\section*{Driven transmon: margin comments on the Shirley matrix and the $(t,t')$ propagator}

\paragraph{The question.} A model of an Al transmon keeps its three lowest levels $a=0,1,2$. Its assumed transition frequency is $\omega_{10}/2\pi=5$ GHz, and its assumed anharmonicity makes $\omega_{21}/2\pi$ smaller than this by $0.3$ GHz. The drive is switched on sharply at $t_0$ and acts for a time $s$:
\begin{equation}
H(t)=H_0+\hbar\Omega\cos(\omega t)\,X,\qquad X_{01}=X_{10}=1,\quad X_{12}=X_{21}=\sqrt2 .
\end{equation}
All other elements of $X$ vanish, and $H_0=\mathrm{diag}(0,\hbar\omega_{10},\hbar\omega_{10}+\hbar\omega_{21})$. The reference conditions are $\omega/2\pi=4.5$ GHz, $\Omega/2\pi=10$ MHz, $t_0=0$ and $s=5\,T$ with $T=2\pi/\omega$. One condition is then changed at a time:
\begin{itemize}
\item[(a)] the start is delayed by $T/2$, with $s$ fixed;
\item[(b)] the start is delayed by $T/4$, with $s$ fixed;
\item[(c)] the amplitude $\Omega$ is doubled;
\item[(d)] the drive frequency is raised to $4.9$ GHz, and then to $5.3$ GHz.
\end{itemize}
For (a) and (b), how does the probability $P_1$ of the transition $0\to1$ respond? For (c) and (d), how does the drive-induced shift of the $0$--$1$ quasienergy difference respond?

\paragraph{Comment 1: where the matrix comes from.} Write $H(t)=\sum_n H^{(n)}e^{in\omega t}$. Sambe space consists of $T$-periodic vector functions of a coordinate $t'$, with basis $|a\,n\rangle\leftrightarrow|a\rangle e^{in\omega t'}$ and the inner product averaged over one period. On it acts
\begin{equation}
K=H(t')-i\hbar\,\frac{\partial}{\partial t'} .
\end{equation}
The derivative gives $n\hbar\omega$ on $e^{in\omega t'}$. The average over $t'$ of $e^{-in\omega t'}H(t')e^{im\omega t'}$ selects the Fourier index $n-m$. Hence
\begin{equation}
\langle a\,n|K|b\,m\rangle=H^{(n-m)}_{ab}+n\hbar\omega\,\delta_{ab}\delta_{nm}.
\end{equation}
Here $H^{(0)}=H_0$ and $H^{(\pm1)}=\hbar\Omega X/2$.

\paragraph{Comment 2: why $t'=t$ is set last.} Let $\Psi(t',t)$ obey $i\hbar\,\partial_t\Psi=K\Psi$, and put $\psi(t)=\Psi(t,t)$. The chain rule gives
\begin{equation}
i\hbar\frac{d\psi}{dt}=\bigl[K\Psi+i\hbar\,\partial_{t'}\Psi\bigr]_{t'=t}=H(t)\psi(t).
\end{equation}
The two derivatives with respect to $t'$ cancel on the line $t'=t$, so $\psi$ solves the Schr\"odinger equation. Since $K$ does not contain $t$, $\Psi$ evolves by a plain exponential. With the initial function $\Psi(t',t_0)=|a\rangle$, which is the basis vector $|a\,0\rangle$,
\begin{equation}
U_{ba}(t,t_0)=\sum_n e^{in\omega t}\,\langle b\,n|e^{-iK(t-t_0)/\hbar}|a\,0\rangle .
\end{equation}

\paragraph{Comment 3: where the time ordering went.} For any periodic $f$,
\begin{equation}
\bigl[e^{-iKs/\hbar}f\bigr](t')=U(t',t'-s)\,f(t'-s).
\end{equation}
To see this, call the right side $G(t',s)$. Along a line of constant $t'-s$ it evolves under $H(t')$, so $i\hbar(\partial_s+\partial_{t'})G=HG$. This is $i\hbar\,\partial_sG=KG$, and $G=f$ at $s=0$. The ordering is thus contained in the exponential of a sum whose parts, $H(t')$ and $-i\hbar\,\partial_{t'}$, need not commute.

\paragraph{Comment 4: why the start vector may have $n=0$.} At $t'=t$ and $s=t-t_0$ the last equation contains $f$ through $f(t_0)$ alone. Every periodic $f$ with $f(t_0)=|a\rangle$ therefore gives the same $U$. If one starts from $|a\,m\rangle$ instead, then $f(t_0)=e^{im\omega t_0}|a\rangle$, and the sum must be multiplied by $e^{-im\omega t_0}$.

\paragraph{Comment 5: what a delay can change.} At fixed $s$ the amplitudes $A_n=\langle 1\,n|e^{-iKs/\hbar}|0\,0\rangle$ do not depend on $t_0$. A delay $\tau$ multiplies the $n$th term of $U_{10}$ by $e^{in\omega\tau}$. It changes $P_1=|U_{10}|^2$ through interference between different $n$.

\paragraph{Response (a), by reasoning.} Each action of the drive term changes $a$ by one and $n$ by one. The parity $(-1)^{a+n}$ is therefore conserved by $K$, and $U_{10}$ contains odd $n$ alone. A delay of $T/2$ gives every such term the factor $-1$. Thus $U_{10}$ changes sign and $P_1$ does not change, for any $\Omega$.

\paragraph{Response (b), by reasoning.} To first order in $\Omega$ the terms $n=\pm1$ contribute, with
\begin{equation}
A_{\pm1}=\frac{\Omega}{2}\,\frac{e^{-i(\omega_{10}\pm\omega)s}-1}{\omega_{10}\pm\omega}.
\end{equation}
Because $s$ is a whole number of periods, both numerators equal $e^{-i\omega_{10}s}-1$. For $\omega<\omega_{10}$ both denominators are positive, so the terms add at $t_0=0$. A delay of $T/4$ gives them the factors $\pm i$, and they subtract. The probability must fall. Its two values follow from
\begin{equation}
\frac{1}{\omega_{10}-\omega}+\frac{1}{\omega_{10}+\omega}=\frac{2\omega_{10}}{\omega_{10}^2-\omega^2},\qquad
\frac{1}{\omega_{10}-\omega}-\frac{1}{\omega_{10}+\omega}=\frac{2\omega}{\omega_{10}^2-\omega^2},
\end{equation}
so that
\begin{equation}
P_1(0)=\frac{4\Omega^2\omega_{10}^2\sin^2(\omega_{10}s/2)}{(\omega_{10}^2-\omega^2)^2},\qquad
\frac{P_1(T/4)}{P_1(0)}=\frac{\omega^2}{\omega_{10}^2}.
\end{equation}

\paragraph{Responses (a) and (b), by calculation.} The matrix with $|n|\le6$ is exponentiated and inserted in the sum for $U_{10}$. This gives $P_1=0.0429\%$ at the reference start, $0.0429\%$ after a delay of $T/2$, and $0.0348\%$ after $T/4$. The last ratio is $0.810$, against $0.810$ from the first-order formula.

Responses (a) and (b) are two points on one curve, the probability $P_1$ from the matrix as a function of the delay $\tau$, plotted here for $\omega/2\pi=4.5$ GHz, $\Omega/2\pi=10$ MHz and $s=5\,T$. The probability falls to a minimum near $\tau=T/4$, is back at its initial value at $\tau=T/2$, and then repeats.

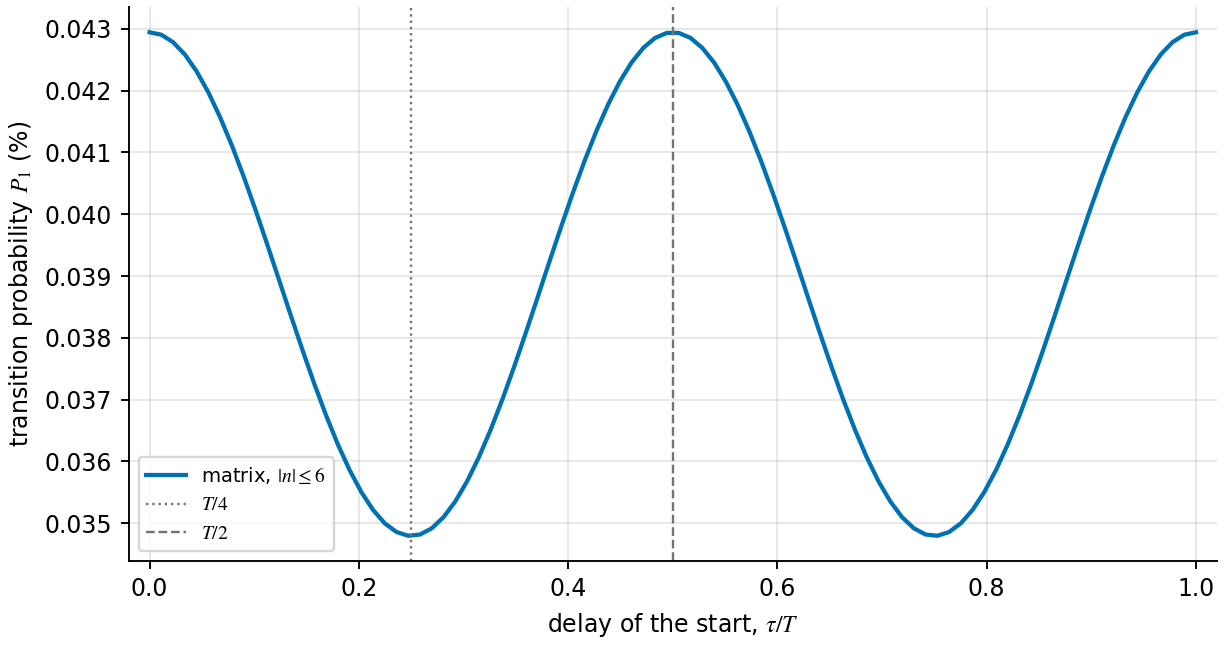

\paragraph{Comment 6: how the shift enters the propagator.} An eigenvalue $\varepsilon$ of $K$ enters the exponential as the phase factor $e^{-i\varepsilon s/\hbar}$. Let $\varepsilon_a$ be the eigenvalue that starts from the energy of $|a\,0\rangle$ at $\Omega=0$, and define $\delta=(\varepsilon_1-\varepsilon_0)/\hbar-\omega_{10}$. Away from degeneracies of the undriven $K$, second-order perturbation theory gives
\begin{align}
\frac{\Delta\varepsilon_0}{\hbar}&=-\frac{\Omega^2}{2}\,\frac{\omega_{10}}{\omega_{10}^2-\omega^2},\\
\frac{\Delta\varepsilon_1}{\hbar}&=\frac{\Omega^2}{2}\,\frac{\omega_{10}}{\omega_{10}^2-\omega^2}-\Omega^2\frac{\omega_{21}}{\omega_{21}^2-\omega^2}.
\end{align}
Each fraction collects the two neighbours with $n=\pm1$, and the last term carries the squared coupling $X_{12}^2=2$. Subtraction yields
\begin{equation}
\delta=\Omega^2\left[\frac{\omega_{10}}{\omega_{10}^2-\omega^2}-\frac{\omega_{21}}{\omega_{21}^2-\omega^2}\right].
\end{equation}

\paragraph{Response (c), by reasoning.} The unitary factor $(-1)^n$ turns $\Omega$ into $-\Omega$ in $K$ and leaves the eigenvalues unchanged. The shift is therefore even in $\Omega$ and starts with $\Omega^2$. Doubling the amplitude keeps its sign and multiplies it by 4 at this order.

\paragraph{Response (d), by reasoning.} The function $F(x)=x/(x^2-\omega^2)$ has the derivative $-(x^2+\omega^2)/(x^2-\omega^2)^2$, so it decreases on each side of $x=\omega$. If $\omega$ lies below both transition frequencies, or above both, then $\omega_{10}>\omega_{21}$ implies $F(\omega_{10})<F(\omega_{21})$ and $\delta<0$. If $\omega$ lies between them, $F(\omega_{10})>0>F(\omega_{21})$ and $\delta>0$. Raising the drive to $4.9$ GHz must reverse the sign. Raising it further to $5.3$ GHz must restore it.

\paragraph{Responses (c) and (d), by calculation.} The second column uses the formula for $\delta$, the third the eigenvalues of the matrix with $|n|\le6$.
\begin{center}
\begin{tabular}{lrr}
Condition & $\delta/2\pi$, second order (MHz) & $\delta/2\pi$, matrix (MHz)\\ \hline
reference & $-0.150$ & $-0.150$\\
$\Omega$ doubled & $-0.601$ & $-0.596$\\
drive at $4.9$ GHz & $0.750$ & $0.746$\\
drive at $5.3$ GHz & $-0.0835$ & $-0.0835$
\end{tabular}
\end{center}
The matrix confirms the predicted signs. Doubling the amplitude multiplies the shift by $3.98$. Moving the drive between the two transition frequencies multiplies the reference shift by $-4.98$, and moving it above both multiplies the reference shift by $0.557$.